Hall anisotropy factor of many-valley cubic semiconductors

Result

For electrons in equivalent ellipsoidal valleys of a cubic crystal, the weak-field Hall coefficient is

R_H = −(r/(n e)) · A, with A = 3κ(κ + 2)/(2κ + 1)²,

r = ⟨τ²⟩/⟨τ⟩², κ = (mₗ/mₜ)(τₜ/τₗ).

Here n is the total electron density, mₗ and mₜ are the longitudinal and transverse masses of a valley, and τₗ and τₜ are the matching relaxation times. The average ⟨ ⟩ is defined in step 3. The factor A is the Hall anisotropy factor.

Conventions and premises

SI units are used. The elementary charge e is positive, so an electron carries −e. E is the electric field vector, B the magnetic field vector and ε the electron energy above the valley minimum. A prime on a function of ε means d/dε. The Hall coefficient is defined by R_H = E_y/(j_x B), with B along +z, current density j along +x and j_y = 0.

The premises are:

(a) There are N equivalent valleys, each holding the density n/N. Each valley is an ellipsoid of revolution about a unit vector u, and the set of axes has cubic symmetry. For minima at the three X points, N = 3 and the axes are [100], [010] and [001].

(b) In the principal axes of a valley, with k measured from the minimum, ε = Σᵢ ħ²kᵢ²/(2mᵢ). The velocity is then vᵢ = ħkᵢ/mᵢ.

(c) The semiclassical Boltzmann equation holds in a uniform steady state. Collisions relax a deviation of the form vᵢ g(ε) at the rate 1/τᵢ(ε), with one time τₗ along the valley axis and one time τₜ across it.

(d) The response is taken to first order in E and to first order in B.

(e) The ratio τₜ/τₗ does not depend on energy. This premise enters in step 6.

Step 1. Boltzmann equation for one valley

Write the distribution as f = f₀(ε) + f₁, where f₀ is the equilibrium distribution, and try f₁ = Σᵢ vᵢ gᵢ(ε) = v·g. The force on an electron is −e(E + v×B). To first order in E the Boltzmann equation reads

−(e/ħ) E·∇ₖf₀ − (e/ħ)(v×B)·∇ₖf₁ = −Σᵢ vᵢgᵢ/τᵢ.

The magnetic force on f₀ has dropped out because ∇ₖf₀ = ħv f₀′ and (v×B)·v = 0. The same identity removes the derivatives gᵢ′ from the second term. What remains there comes from ∂vᵢ/∂kᵢ = ħ/mᵢ:

(1/ħ)(v×B)·∇ₖf₁ = Σᵢ (v×B)ᵢ gᵢ/mᵢ = v·(B × M⁻¹g),

where M is the diagonal matrix of the masses. Every term is now linear in v, so the trial form solves the equation if the coefficients of each vᵢ agree. With Θ the diagonal matrix of the relaxation times,

g = e Θ [f₀′ E + B × M⁻¹g].

Step 2. First order in B

Insert the zero-field solution g = e f₀′ ΘE into the magnetic term:

g = e f₀′ ΘE + e² f₀′ Θ(B × M⁻¹ΘE).

Step 3. Current of one valley

Let D(ε) be the density of states of the valley per volume, including spin. The valley current is −e times the sum of v(v·g) over states. On a surface of constant energy put vᵢ = √(2ε/mᵢ) sᵢ. The rescaling kᵢ ∝ √mᵢ sᵢ turns the ellipsoid into a sphere with a constant Jacobian, so the unit vector s is uniformly distributed. The mean of sᵢsⱼ is δᵢⱼ/3, and therefore

mean of vᵢvⱼ at energy ε = δᵢⱼ · 2ε/(3mᵢ).

Define the average of a function φ(ε) by

⟨φ⟩ = (N/n) ∫₀^∞ D(ε) (2ε/3)(−f₀′) φ(ε) dε.

It is normalised. Since D ∝ √ε, the derivative of (2ε/3)D is D, and integration by parts gives ∫ D f₀ dε = n/N, which makes ⟨1⟩ = 1.

With P = M⁻¹Θ, the current of one valley becomes

j_valley = (n/N) [e² ⟨P⟩E + e³ ⟨P(B × PE)⟩].

The entries of P in the principal axes are aₗ = τₗ/mₗ along the valley axis and aₜ = τₜ/mₜ across it.

Step 4. Simplify the Hall term

For an invertible symmetric matrix P and any vectors x and y, (Px)×(Py) = det(P) P⁻¹(x×y). Take x = P⁻¹B and y = E, then multiply by P from the left:

P(B × PE) = (CB) × E, with C = det(P) P⁻¹.

In the principal axes C has the entry aₜ² along the valley axis and aₗaₜ across it. The Hall response to a field along the valley axis thus involves the two transverse directions.

Step 5. Sum over the valleys

In crystal axes the two matrices are

P = aₜ 1 + (aₗ − aₜ) u uᵀ,
C = aₗaₜ 1 + (aₜ² − aₗaₜ) u uᵀ.

The sum of u uᵀ over all valleys is invariant under the cubic operations, so it is a multiple of the unit matrix. Its trace is N, hence Σ u uᵀ = (N/3) 1. This covers the three X valleys and also four valleys along the ⟨111⟩ axes. The total current is

j = σE + β B×E,

σ = (n e²/3) ⟨aₗ + 2aₜ⟩,
β = (n e³/3) ⟨aₜ² + 2aₗaₜ⟩.

Both coefficients are scalars, so the weak-field Hall coefficient does not depend on the orientation of the sample.

Now let B point along z. Then B×E = B(−E_y, E_x, 0), and j_y = 0 requires E_y = −βB E_x/σ. To first order in B, j_x = σE_x. Hence

R_H = −β/σ² = −(3/(n e)) ⟨aₜ² + 2aₗaₜ⟩ / ⟨aₗ + 2aₜ⟩².

This form does not yet use premise (e).

Step 6. Introduce κ

By premise (e), κ = aₜ/aₗ = (mₗ/mₜ)(τₜ/τₗ) is a constant. Substitute aₗ = aₜ/κ:

⟨aₗ + 2aₜ⟩ = ⟨aₜ⟩ (2κ + 1)/κ,
⟨aₜ² + 2aₗaₜ⟩ = ⟨aₜ²⟩ (κ + 2)/κ.

The constant mₜ cancels in ⟨aₜ²⟩/⟨aₜ⟩² = ⟨τₜ²⟩/⟨τₜ⟩². The same ratio follows from τₗ, which is proportional to τₜ, so r needs no index. Collecting the powers of κ gives

R_H = −(r/(n e)) · 3κ(κ + 2)/(2κ + 1)².

Step 7. Bounds on A

Subtract A from 1. The numerator is (2κ + 1)² − 3κ(κ + 2) = (κ − 1)², so

A = 1 − q², with q = (κ − 1)/(2κ + 1) = 1/2 − 3/(2(2κ + 1)).

As κ grows from 1, q rises steadily from 0 towards 1/2. For κ ≥ 1 this means 3/4 < A ≤ 1. The value 1 belongs to κ = 1, and 3/4 is the limit κ → ∞.

For κ below 1, q is negative and A falls again as κ decreases. It reaches 3/4 at κ = 1/4 and tends to 0 as κ → 0. The lower bound 3/4 therefore needs a condition on κ.

How far does A fall below 1 on either side of κ = 1? The plot shows A against κ, its only variable, on a logarithmic axis, with the value 3/4 and the point κ = 1/4 marked. To the right of the maximum the curve levels off towards 3/4, while to the left it crosses this value at κ = 1/4 and continues down towards 0.

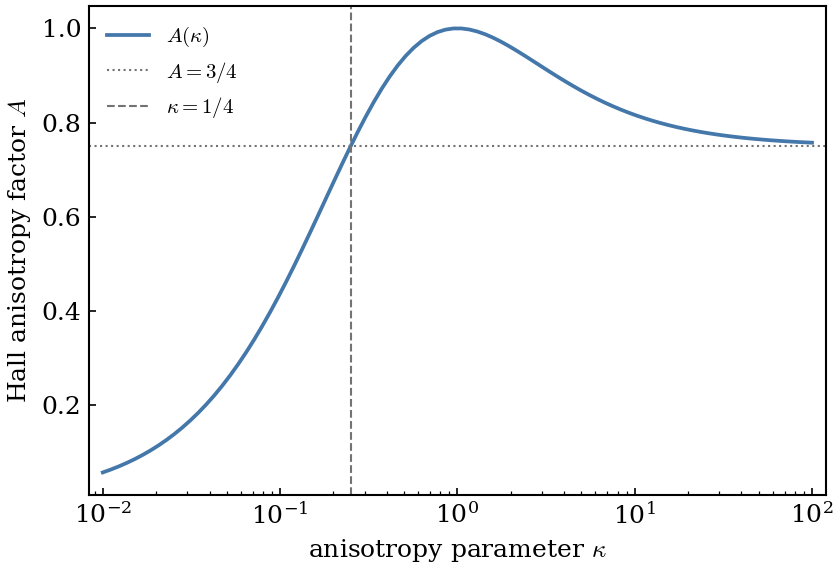

Note that κ = 1 asks for aₗ = aₜ. Unequal masses still give A = 1 if τₗ/τₜ = mₗ/mₜ.

Which effective masses are involved?

Set τₗ = τₜ = τ. The two transport coefficients then define two different averages of the same pair of masses:

conductivity mass m_c: 1/m_c = (1/3)(1/mₗ + 2/mₜ), with σ = n e²⟨τ⟩/m_c;

Hall mass m_H: 1/m_H² = (1/3)(1/mₜ² + 2/(mₗmₜ)), with β = n e³⟨τ²⟩/m_H².

From R_H = −β/σ² it follows that A = (m_c/m_H)². The anisotropy factor measures the mismatch between these two averages. The factor r measures the spread of τ over energy: ⟨τ²⟩ − ⟨τ⟩² is a variance, so r ≥ 1.

The factor r for a power law

Let the electrons obey Boltzmann statistics, put x = ε/(k_B T), and let both relaxation times vary as x^ν. The weight in ⟨ ⟩ is then x^(3/2) exp(−x)/Γ(5/2), and

r = Γ(5/2 + 2ν) Γ(5/2) / Γ(5/2 + ν)², for ν > −5/4.

The condition on ν makes ⟨τ²⟩ finite. For ν = −1/2 the formula gives r = 3π/8.

Numerical illustration: a model n-type cubic semiconductor with X valleys

The model has one ellipsoid at each of the three X points. Its parameters are assumed: mₗ = 0.7 mₑ and mₜ = 0.25 mₑ, with mₑ the free-electron mass, a ratio τₜ/τₗ = 0.9, and ν = −1/2 with Boltzmann statistics. The exercise gives a Hall reading R_H = −700 cm³/C at T = 300 K. The task is to find n.

1. Anisotropy parameter: κ = (0.7/0.25) × 0.9 = 2.52.

2. Anisotropy factor: A = 3κ(κ + 2)/(2κ + 1)² = 0.9367. It lies between 3/4 and 1, as it must for κ > 1.

3. Energy factor: r = 3π/8 = 1.178.

4. Density: n = rA/(e|R_H|) = 9.84 × 10¹⁵ cm⁻³.

The statistics can be checked against this density. The density-of-states mass of one valley is m_d = (mₗmₜ²)^(1/3), and the effective density of states of the three valleys is

N_c = 6 (m_d k_B T/(2πħ²))^(3/2) = 1.57 × 10¹⁹ cm⁻³.

With the chemical potential ζ measured from the minima, Boltzmann statistics give exp(ζ/(k_B T)) = n/N_c = 6.25 × 10⁻⁴. Putting this value into the Fermi–Dirac weight changes r by less than one part in a thousand, so the Boltzmann value of r is consistent with the density found.

Setting A = 1 while keeping r would give n = 1.05 × 10¹⁶ cm⁻³, which is too high by 6.76 percent in this model. Setting both factors to 1 would give 8.92 × 10¹⁵ cm⁻³, which is too low, because here rA = 1.103 exceeds 1.